Student: A photon has no mass, and a static magnetic field does no work. How can such a field make one photon split into two?

Lecturer: Start with the conservation laws. A field that is constant in time and uniform in space supplies neither energy nor momentum. Let a photon of frequency ω turn into two photons of frequencies ω₁ and ω₂, with an angle ϑ between them. If all three move at the speed of light, squaring the conservation law for four-momentum gives 0 = 2ω₁ω₂(1 − cos ϑ). Splitting is therefore allowed if the three photons are collinear and ω = ω₁ + ω₂.

The field is needed for the amplitude. By Furry's theorem, which follows from invariance under charge conjugation, electron loops with an odd number of electromagnetic legs sum to zero. Three photons thus need an odd number of further legs from the static field. One such leg makes the loop a box, and three make it a hexagon.

Student: Then the box should win in a weak field, since it has fewer powers of the field. What are you assuming that could prevent that?

Lecturer: I use Heaviside–Lorentz units with ħ = c = 1, so that e² = 4πα. The electron mass is m, and the critical field is B_cr = m²/e, which in SI units is m²c²/(eħ) = 4.41 × 10⁹ T. There are four premises. First, all fields are weak compared with B_cr. Second, all photon frequencies are small compared with m. Third, we work with one electron loop and keep the lowest non-vanishing order in α, in the fields and in the frequencies. Fourth, the static field is uniform over a path long enough for Fermi's golden rule to apply, a condition that we shall make quantitative. We count only the splitting in this uniform interior and leave out any splitting at the ends of the field.

For slowly varying fields the loop is given by the Euler–Heisenberg Lagrangian. It depends on the total electric field E and the total magnetic field B_tot through the invariants F = (B_tot² − E²)/2 and G = E·B_tot:

ℒ = −F − (1/8π²) ∫₀^∞ ds s⁻³ exp(−m²s) [(ξ coth ξ)(η cot η) − 1 − (ξ² − η²)/3].  (1)

Here ξ and η are fixed by ξ² − η² = 2(es)²F and ξ²η² = G²(es)⁴. The first term, −F, is the Maxwell Lagrangian.

Student: I see no box and no hexagon in that integral.

Lecturer: They are the terms of fourth and sixth order in the fields. Use the series

ξ coth ξ = 1 + ξ²/3 − ξ⁴/45 + 2ξ⁶/945 + …,
η cot η = 1 − η²/3 − η⁴/45 − 2η⁶/945 − ….

In their product, the terms of order zero and two cancel against the subtractions in (1). The terms of order four and six are

−[(ξ² − η²)² + 7ξ²η²]/45 = −(es)⁴(4F² + 7G²)/45,
(ξ² − η²)[2(ξ² − η²)² + 13ξ²η²]/945 = 2(es)⁶F(8F² + 13G²)/945.

The remaining integrals are ∫₀^∞ s exp(−m²s) ds = 1/m⁴ and ∫₀^∞ s³ exp(−m²s) ds = 6/m⁸. The box and the hexagon are therefore

ℒ₄ = A(4F² + 7G²), with A = e⁴/(360π²m⁴),  (2)

ℒ₆ = −C F(8F² + 13G²), with C = e⁶/(630π²m⁸).  (3)

Student: Equation (2) is quartic in the fields. I can take one factor from the magnet and three from the photons, and I have my splitting vertex.

Lecturer: Try it with collinear photons. Let them travel along z, and let the static field of strength B lie in the xz plane at an angle θ to the z axis. Its components are (b, 0, B cos θ), where b = B sin θ. Any superposition of free waves travelling along +z has an electric field (u, v, 0) and a magnetic field (−v, u, 0), with u and v functions of z − t.

I label polarisations by the electric vector. The component u lies in the plane of the static field and the wave vector, and is called ∥. The component v is normal to that plane, and is called ⊥.

The electric and magnetic fields of this superposition are equal in magnitude and perpendicular to each other. The terms quadratic in the waves thus drop out of both invariants, which become

F = B²/2 − bv,  G = bu.  (4)

Insert these in (2):

ℒ₄ = A[B⁴ − 4B²bv + b²(4v² + 7u²)].  (5)

There is no term cubic in u and v. The box gives no splitting of collinear photons.

Student: That is the box at lowest order in frequency. Corrections with derivatives cost powers of ω/m, but they would still have a single power of B. If ω/m exceeds B/B_cr, couldn't they beat the hexagon?

Lecturer: They vanish too. By gauge invariance and parity, each such correction is a full contraction of field tensors and derivatives with the metric. All three photons have four-momenta proportional to one null vector ℓ. The field tensor of each is the antisymmetrised product of ℓ with its polarisation vector, and every derivative brings a further ℓ. A three-photon term thus contains at least three factors ℓ.

Contracting ℓ with another ℓ or with a polarisation vector gives zero, so each ℓ must be contracted with a tensor of the static field. That tensor is antisymmetric, so it gives zero if it takes two factors ℓ. A non-zero term needs at least three static legs, and the hexagon is the first loop that has them.

Student: Then show me that the hexagon survives.

Lecturer: Insert (4) in (3) and collect the terms cubic in the waves. From F³ comes −b³v³, and from FG² comes −b³vu². Hence

ℒ_cub = C b³(8v³ + 13vu²).  (6)

The terms u³ and uv² are missing because of a symmetry. Under CP, the product of charge conjugation and parity, F is even and G is odd. Quantum electrodynamics is invariant under CP, so ℒ is even in G. Since G = bu, a collinear vertex contains an even number of ∥ photons. Of the six possible channels, this removes ∥ → ∥ + ∥, ∥ → ⊥ + ⊥ and ⊥ → ⊥ + ∥.

Student: So far these are classical fields. Where do the photons come in?

Lecturer: Quantise in a volume Λ. The electric field of each polarisation is a sum over modes of wave vector k,

Σ i√(ω/(2Λ)) [a exp(ik·r − iωt) − a† exp(−ik·r + iωt)],

where a and a† annihilate and create a photon. To first order, a small addition to a Lagrangian changes the Hamiltonian by the opposite amount, so the interaction is H = −∫ ℒ_cub d³r. Each photon contributes a factor of modulus √(ω/(2Λ)), with its own frequency. The integral over space gives Λ when momentum is conserved. Between the initial and final states,

|H_fi|² = (gCb³)² ωω₁ω₂/(8Λ).  (7)

The number g is the coefficient in (6) times the number of ways of assigning the photons to the fields. The term 13vu² has two assignments of the ∥ photons, so g = 26 for both ⊥ → ∥ + ∥ and ∥ → ⊥ + ∥. The term 8v³ has 3! assignments, so g = 48 for ⊥ → ⊥ + ⊥.

Student: Then three channels are open, and ⊥ → ⊥ + ⊥ has the largest amplitude. But I distrust the kinematics. Collinear photons sit on the very edge of phase space, and the slightest change in their speed could push them off it.

Lecturer: It could, and the quadratic part of (5) supplies such a change. Call that part δℒ. The energy density of a free wave is u² + v². The energy of a photon of given wave vector is shifted by −∫⟨δℒ⟩ d³r, where the brackets denote the average over a period. Its fractional frequency shift is therefore −⟨δℒ⟩/⟨u² + v²⟩. The refractive index n = |k|/ω changes by the opposite amount. Define β = B sin θ/B_cr, so that Ab² = αβ²/(90π). Then

n∥ − 1 = 7αβ²/(90π),  n⊥ − 1 = 4αβ²/(90π).  (8)

The ∥ photon is the slower one, and n∥ − n⊥ = αβ²/(30π).

Now redo the kinematics with indices n for the parent and n₁, n₂ for the daughters. Let the parent move along z, and give the daughters transverse momenta q and −q. The energy of daughter 1 is |k₁|/n₁. To first order in q² and in n₁ − 1, this is its longitudinal momentum plus q²/(2ω₁) minus (n₁ − 1)ω₁, and likewise for daughter 2. The longitudinal momenta add up to that of the parent. The final energy minus the initial energy is thus

W = q²ω/(2ω₁ω₂) − Δ, with Δ = n₁ω₁ + n₂ω₂ − nω.  (9)

In these small terms we may put ω₁ + ω₂ = ω. Energy conservation, W = 0, has a solution with real non-zero q if Δ is positive, and no solution if Δ is negative.

For ⊥ → ∥ + ∥ we have Δ = (n∥ − n⊥)ω, which is positive, so the channel is open. For ∥ → ⊥ + ∥, with daughter 1 the ⊥ photon, Δ = −(n∥ − n⊥)ω₁ is negative, so the channel is closed.

Student: And for ⊥ → ⊥ + ⊥ your indices give Δ = 0. You cannot discard the largest amplitude on a tie.

Lecturer: The tie is broken by the frequency dependence of the index, and we need just its sign. For a causal linear response, taken to first order in α, the index of each polarisation obeys the Kramers–Kronig relation. At this order the absorption is pair creation, whose attenuation coefficient κ_p is non-negative and vanishes below the threshold frequency, which is at least twice the electron mass. With one subtraction the relation reads

n(ω) − n(0) = (ω²/π) ∫ dω′ κ_p(ω′)/[ω′²(ω′² − ω²)],  (10)

where ω′ runs from the threshold to infinity. For ω below the threshold, both the factor ω² and the integral grow with ω. The index therefore rises with frequency. Each daughter has a lower frequency than the parent, so

Δ = ω₁[n⊥(ω₁) − n⊥(ω)] + ω₂[n⊥(ω₂) − n⊥(ω)]

is negative, and ⊥ → ⊥ + ⊥ is closed. CP has removed three channels and dispersion two more. The one that remains is ⊥ → ∥ + ∥.

Student: But in that channel q is no longer zero. You killed the box by assuming collinear photons, and now they are not collinear.

Lecturer: Then let us find the order at which the box returns. The opening angle is ϑ = q/ω₁ + q/ω₂. With W = 0 in (9), this gives

ϑ² = 2(n∥ − n⊥)ω²/(ω₁ω₂).

At fixed ratios of the frequencies, the squared angle between any two of the photons is therefore of order Ab², which is first order in α. Turning a photon through such an angle changes its index at a higher order in α, so we were entitled to use a common θ in (8).

Next take two waves at an angle ϑ. Let their electric components be u₁, u₂ in the plane of their wave vectors and v₁, v₂ normal to it. Their cross terms in the invariants are

(1 − cos ϑ)(u₁u₂ − v₁v₂) in F,
(1 − cos ϑ)(u₁v₂ + v₁u₂) in G.

Each cubic term of (2) is A times one of these cross terms times a term linear in the third wave and in b. The box vertex is thus of order Abϑ², that is A²b³, while the hexagon vertex is of order Cb³. Their ratio is of order A²/C = 7α/(360π). The box returns one order higher in α, and our third premise drops it.

Student: I still expect a vanishing rate. A cone that narrow should contain almost no phase space.

Lecturer: The delta function of energy makes up for the narrowness. Since d²q = π d(q²), equation (9) gives

∫ d²q δ(W) = 2πω₁ω₂/ω for Δ > 0,  (11)

and zero for Δ < 0. The size of Δ has dropped out, and its sign acts as a switch.

The photon moves at unit speed to lowest order, so its decay rate is also its attenuation coefficient κ per unit length. The golden rule gives

κ = (1/2) ∫ [Λ d³k₁/(2π)³] 2π |H_fi|² δ(W).

The factor 1/2 avoids counting the two identical ∥ daughters twice. Write d³k₁ = dω₁ d²q, and insert (7) with g = 26, together with (11):

κ = [(26Cb³)²/(32π)] ∫ ω₁²(ω − ω₁)² dω₁ = (26Cb³)² ω⁵/(960π).  (12)

The integral runs from 0 to ω and equals ω⁵/30. Its integrand shows that the spectrum of the daughters peaks at equal sharing of the energy.

Finally, b = βm²/e turns (3) into Cb³ = e³β³/(630π²m²). With e² = 4πα its square is 16α³β⁶/(315²πm⁴). Equation (12) becomes Adler's result for ⊥ → ∥ + ∥:

κ = (α³m/(60π²)) (26/315)² (B sin θ/B_cr)⁶ (ω/m)⁵.  (13)

In ordinary units the leading factor m is mc/ħ, the inverse of the reduced Compton wavelength, and ω/m is ħω/(mc²). Then

κ = 0.12 cm⁻¹ × (B sin θ/B_cr)⁶ (ħω/(mc²))⁵.

A beam of ⊥ photons is attenuated as exp(−κz), while a ∥ beam does not split at this order.

Student: You still owe me the fourth premise. A real switch cannot respond to an arbitrarily small Δ.

Lecturer: Over a path of length L the interaction lasts a time L, so δ(W) is replaced by a peak whose width is of order 1/L. By (9), the values of W start at −Δ. When |Δ|L ≫ 1 for a channel, the central peak therefore lies inside its phase space if Δ is positive and outside if Δ is negative. Under this condition, together with B ≪ B_cr and ω ≪ m, equation (13) and the selection by dispersion describe the splitting in the uniform interior of the field. They do not include splitting at its ends. For collinear photons, the vertex (6) and the CP rule do not depend on the condition |Δ|L ≫ 1.

Student: Then suppose I run the process backwards, and merge two laser photons in a magnet of finite length. I cannot just use exp(−κL).

Lecturer: No, but you can use the same vertex. Let the field fill the slab between z = 0 and z = L, with θ = 90°. Send in a ∥ polarised plane wave of frequency ω/2, so that the merged photon has frequency ω. Treat the laser as a classical wave that is not depleted,

u = E₀ cos[ω(n∥z − t)/2],

with intensity I = E₀²/2. We count the merged photons that travel forwards. They are collinear with the laser, so the box again drops out. By (6) the coupling is χvu², with χ = 13Cb³, and the merged photon is ⊥.

The part of u² that can create this photon is (E₀²/4) exp[iω(n∥z − t)]. The mode function of the photon brings √(ω/(2Λ)) exp(−iωn⊥z + iωt). For a cross-section S, the integral over the slab is S times the integral of exp(iΔz) from 0 to L, with Δ = (n∥ − n⊥)ω as before. The matrix element therefore has the modulus

χ (E₀²/4) √(ω/(2Λ)) S L |sinc(ΔL/2)|,

where sinc x = (sin x)/x. Transverse momentum is conserved, so the final states are the forward modes, of which there are Λ/(2πS) per unit frequency. The golden rule for this one-dimensional continuum gives

χ²E₀⁴ωSL² sinc²(ΔL/2)/32

merged photons per unit time. Laser photons arrive at the rate SI/(ω/2) = SE₀²/ω. The number of merged photons per laser photon is the quotient,

P = (χ²ω²IL²/16) sinc²(ΔL/2).

Equation (12) says that κ = χ²ω⁵/(240π). Eliminating χ, we get

P = 15π (κIL²/ω³) sinc²(ΔL/2),  (14)

where κ is the value of (13) at the merged frequency. In SI units, with ω the angular frequency, I/ω³ is replaced by Ic/(ħω³). The splitting coefficient thus fixes the merging yield, even in a slab too short for the attenuation law to apply.

Student: Then put in a field of 50 T, and tell me whether dispersion still selects anything.

Lecturer: Take a model with an assumed slab length of 1 m, an assumed laser wavelength of 1000 nm and an assumed intensity of 10¹² W/cm². The static field gives β = 1.13 × 10⁻⁸, and the magnetic amplitude of the laser is 9.16 T, so both fields are far below B_cr. The merged photon has an energy of 2.48 eV, so ω/m = 4.85 × 10⁻⁶, and the premise of low frequency holds as well.

Equation (13) gives κ = 6.58 × 10⁻⁷⁶ cm⁻¹. Equation (8) gives n∥ − n⊥ = 9.94 × 10⁻²¹, so that ΔL = 1.25 × 10⁻¹³. This is far below 1, and the sinc factor may be set to 1. Equation (14) then gives, for ∥ + ∥ → ⊥,

P = 1.65 × 10⁻⁶⁰

merged photons per laser photon, which is consistent with an undepleted laser.

The phase mismatch would reach one radian after a path of 8.01 × 10¹² m, so dispersion selects nothing in this slab. If you turn the laser polarisation to ⊥, the term 8v³ in (6) couples the merged photon to the square of the laser field with the coefficient 24Cb³ in place of 13Cb³. The indices (8) give no mismatch for that process. The yield of ⊥ + ⊥ → ⊥ is therefore larger by (24/13)² = 3.41, and equals 5.62 × 10⁻⁶⁰ per laser photon. The CP rule still applies, and for either of the two laser polarisations the merged photon is polarised perpendicular to the static field.

Both yields grow as L², a factor of 3.41 apart, until ΔL approaches 1, as you see when they are plotted against the slab length for the same field of 50 T and the same laser. Beyond that, the yield of ∥ + ∥ → ⊥ falls away from the L² law, peaks at 4.2 × 10⁻³⁴ where ΔL = π, and drops towards its first zero at L = 5.03 × 10¹³ m, just past the end of the plot. Dispersion thus favours ⊥ + ⊥ → ⊥ only over lengths far beyond those of any laboratory magnet.

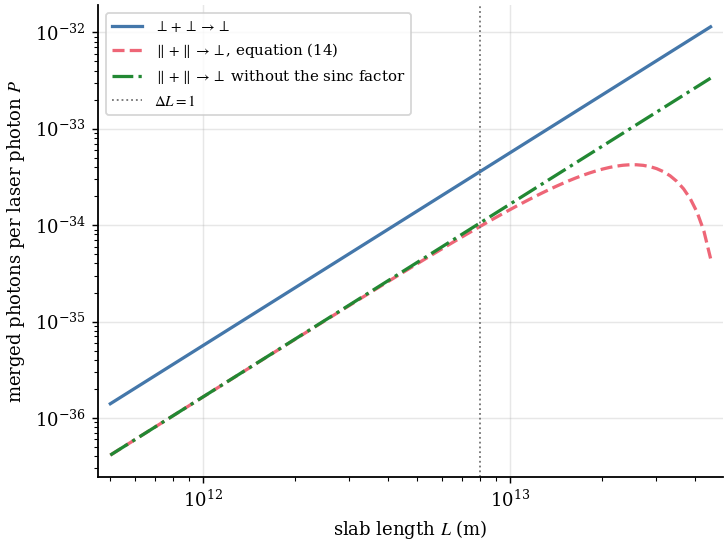

